# Two ways to set one knob

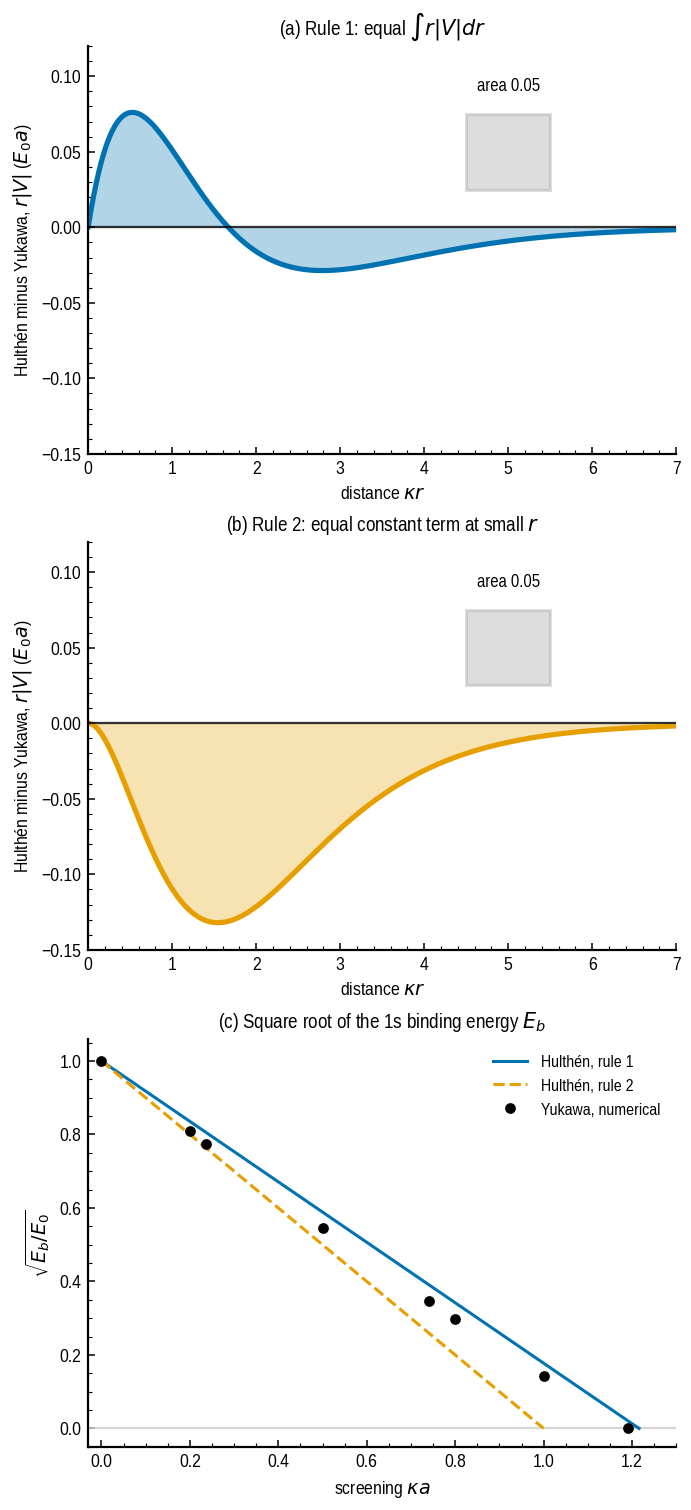

The black dots in panel (c) change partners. At weak screening they keep close to the dashed orange line, and at the far end they arrive next to the blue one. One dot sits almost exactly halfway.

The dots are computed numerically for an electron and a hole in a model semiconductor, attracting through the Yukawa potential, a Coulomb attraction cut down by a factor $e^{-\kappa r}$. Lengths are compared with $a$, the radius of the unscreened pair, and energies with $E_0$, its binding energy. The lines come from a stand-in, the Hulthén potential, whose levels have an exact formula. It has one knob, its range. Rule 1 sets the knob so that the total area under $r|V|$ is right. Rule 2 makes the potential right close to the centre.

My guess is that the pair only tests the potential where it spends its time, and that it swells as screening grows.

**Test at weak screening, $\kappa a=0.2$.** The pair is still about $a$ in size, so I look at $\kappa r=0.2$ in the upper panels. In (a) the curve is already at about $0.05\,E_0a$. Dividing by $r=a$, rule 1 attracts too strongly by about $0.05\,E_0$. In (c), the blue line is at 0.84 and the dot at 0.81. Squaring gives the binding energies:

$$0.84^2-0.81^2\approx0.05$$

The sizes agree. At the same place in (b), the curve has hardly left zero, and it has gone the other way. That fits a dashed line running just under the dot.

**Test where binding ends.** Now the pair is spread far out, so local errors can cancel. I follow $u$, the wave function multiplied by $r$. At zero energy it starts out growing like $r$, and the attraction has to bend it until it runs flat. The area under $r|V|$ roughly measures how much bending is available.

In (a) the hump and the long trough cancel. In (b) nothing cancels: I count about seven grey squares of missing area, or $7\times0.05=0.35$. The Yukawa area on this scale is $\int_0^\infty 2e^{-s}\,ds=2$, with $s=\kappa r$, so rule 2 keeps

$$\frac{2-0.35}{2}\approx0.83$$

of it. The true area in $r$ also carries a factor $1/\kappa$. To make up the loss, $\kappa$ must therefore be smaller by the same factor. The last dot is at $\kappa a\approx1.19$, so rule 2 should lose its bound state near $0.83\times1.19\approx0.99$. I check where the dashed line reaches zero, and the guess holds.

Area isn't the whole story, since the blue line ends slightly beyond the last dot even though its area is exact. Where the attraction sits matters a little too.

So the knob has no single best setting. For a compact pair I'd use rule 2; to find where binding stops, rule 1.